\section*{Edge formation in a drilled hole, inferred from three widths}

\subsection*{Data}
A circular hole of diameter $D=2r_0=100\,\mu\mathrm{m}$ in a (001) silicon wafer is etched in TMAH for $t_1=600$ s. The wall normal points into the silicon, at angle $\theta$ from $[100]$. The width $w(\theta)$ is the distance between the two tangents perpendicular to that normal. The rounded readings, made for this exercise, are
\begin{equation}
\begin{aligned}
w_1&=w(0)=118.4\,\mu\mathrm{m},\\
w_2&=w(\pi/8)=119.5\,\mu\mathrm{m},\\
w_3&=w(\pi/4)=123.4\,\mu\mathrm{m}.
\end{aligned}
\end{equation}
Their errors are independent, with standard deviation $\sigma=0.1\,\mu\mathrm{m}$; $D$ and $t_1$ are taken as error-free. Find the etch rate and the time $t_*$ of the first edge.

\subsection*{Model and curvature law}
We assume that the wall stays parallel to the hole axis and recedes along its normal at the time-independent rate
\begin{equation}
R(\theta)=a_0+a_1\cos4\theta+a_2\cos8\theta>0.
\end{equation}
Let $\mathbf n=(\cos\theta,\sin\theta)$ and $\boldsymbol\tau=\mathbf n'$, primes denoting $\partial/\partial\theta$. A smooth convex wall whose tangent lies at distance $h(\theta,t)$ from the axis has the points
\begin{equation}
\mathbf x=h\,\mathbf n+h'\boldsymbol\tau,\qquad \mathbf x'=(h+h'')\,\boldsymbol\tau .
\end{equation}
Its radius of curvature is therefore $r=h+h''$. The normal velocity is $\mathbf n\cdot\partial_t\mathbf x=\partial_t h=R$, so $h=r_0+Rt$ and
\begin{equation}
r=r_0+St,\qquad S=R+R''.
\end{equation}
This holds until $r$ first vanishes, at
\begin{equation}
t_*=\min_{\theta:\,S<0}\frac{r_0}{|S(\theta)|}.
\end{equation}

\subsection*{Inversion}
For $t_1<t_*$ we have $w=2h$, so each reading gives a rate $R_i=(w_i-D)/(2t_1)$ with standard deviation $\sigma_R=\sigma/(2t_1)$. Solving for the coefficients and adding errors in quadrature gives
\begin{equation}
\begin{aligned}
a_0&=\tfrac14(R_1+2R_2+R_3)=(16.83\pm0.05)\ \mathrm{nm/s},\\
a_1&=\tfrac12(R_1-R_3)=(-2.08\pm0.06)\ \mathrm{nm/s},\\
a_2&=\tfrac14(R_1-2R_2+R_3)=(0.58\pm0.05)\ \mathrm{nm/s}.
\end{aligned}
\end{equation}
The errors are $\sqrt{3/8}\,\sigma_R$ for $a_0$ and $a_2$, and $\sigma_R/\sqrt2$ for $a_1$. Differentiation yields
\begin{equation}
S=a_0-15a_1\cos4\theta-63a_2\cos8\theta .
\end{equation}
Since $a_2>0$, $S$ is concave in $\cos4\theta$ and is smallest at an end of its range; $a_1<0$ selects $\cos4\theta=-1$, the $\langle110\rangle$ normals. There
\begin{equation}
S_*=a_0+15a_1-63a_2=-8R_1+32R_2-23R_3=-51.2\ \mathrm{nm/s},
\end{equation}
and the model's edge time is
\begin{equation}
t_*=\frac{Dt_1}{Q}=977\ \mathrm{s},\qquad Q=D+8w_1-32w_2+23w_3 .
\end{equation}
It exceeds $t_1$, as the inversion requires.

The wall sharpens fastest at $\theta=\pi/4$, where its radius of curvature falls from $r_0=50\,\mu\mathrm{m}$ to $19\,\mu\mathrm{m}$ at $t_1$ and to zero at $t_*$, while it flattens around $\pi/8$ and $3\pi/8$. The curves show $r=r_0+St$ over one period of the normal angle at these two times, with $a_0$, $a_1$ and $a_2$ held at their central values.

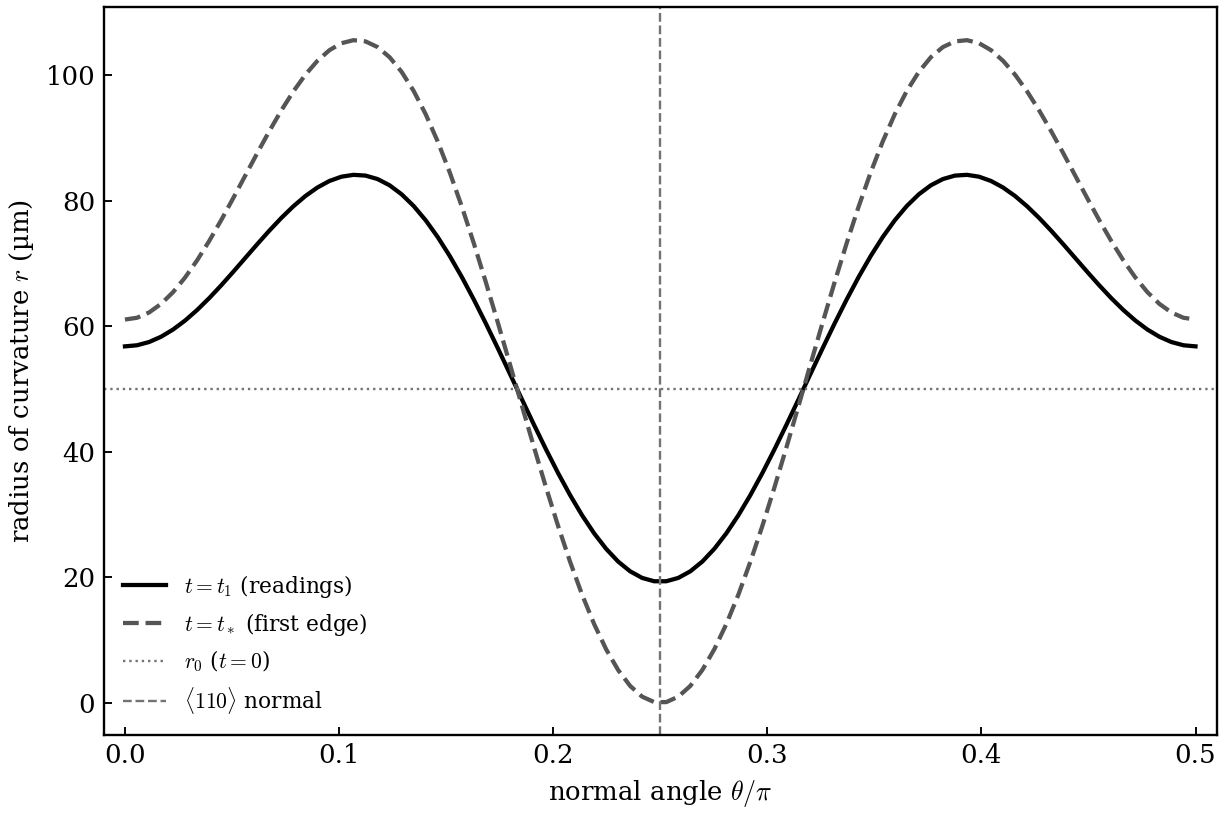

After $t_*$, the component $\mathbf x\cdot\boldsymbol\tau(\pi/4)$, odd in $\delta=\theta-\pi/4$, has negative slope at $\delta=0$ but is positive at $\delta=\pi/2$. It thus vanishes at a pair $\pm\delta\neq0$, where by mirror symmetry two branches with different normals meet: an edge.

\subsection*{Error propagation}
Because $a_0$ and $a_2$ have covariance $-\sigma_R^2/8$, we propagate from the independent widths. They give $\sigma_Q=K\sigma$ with $K=\sqrt{8^2+32^2+23^2}=40.2$. To first order, $dt_*/t_*=-dQ/Q$, hence
\begin{equation}
\frac{\sigma_{t_*}}{t_*}=\frac{K\sigma}{Q}=K\,\frac{\sigma}{D}\,\frac{t_*}{t_1}.
\end{equation}
A width error of 0.10\,\% of $D$ becomes 6.5\,\% in $t_*$, or 64 s. For the same rate law, a longer etch lowers this toward 4.0\,\% as $t_1$ approaches $t_*$.

This uncertainty is conditional on the assumed series. Adding $b(\cos12\theta-\cos4\theta)$ to $R$ leaves all three widths unchanged, yet shifts $S(\pi/4)$ by $128b$. An amplitude $|b|=0.026$ nm/s, invisible in these data, already moves $S_*$ by its standard deviation $K\sigma_R$.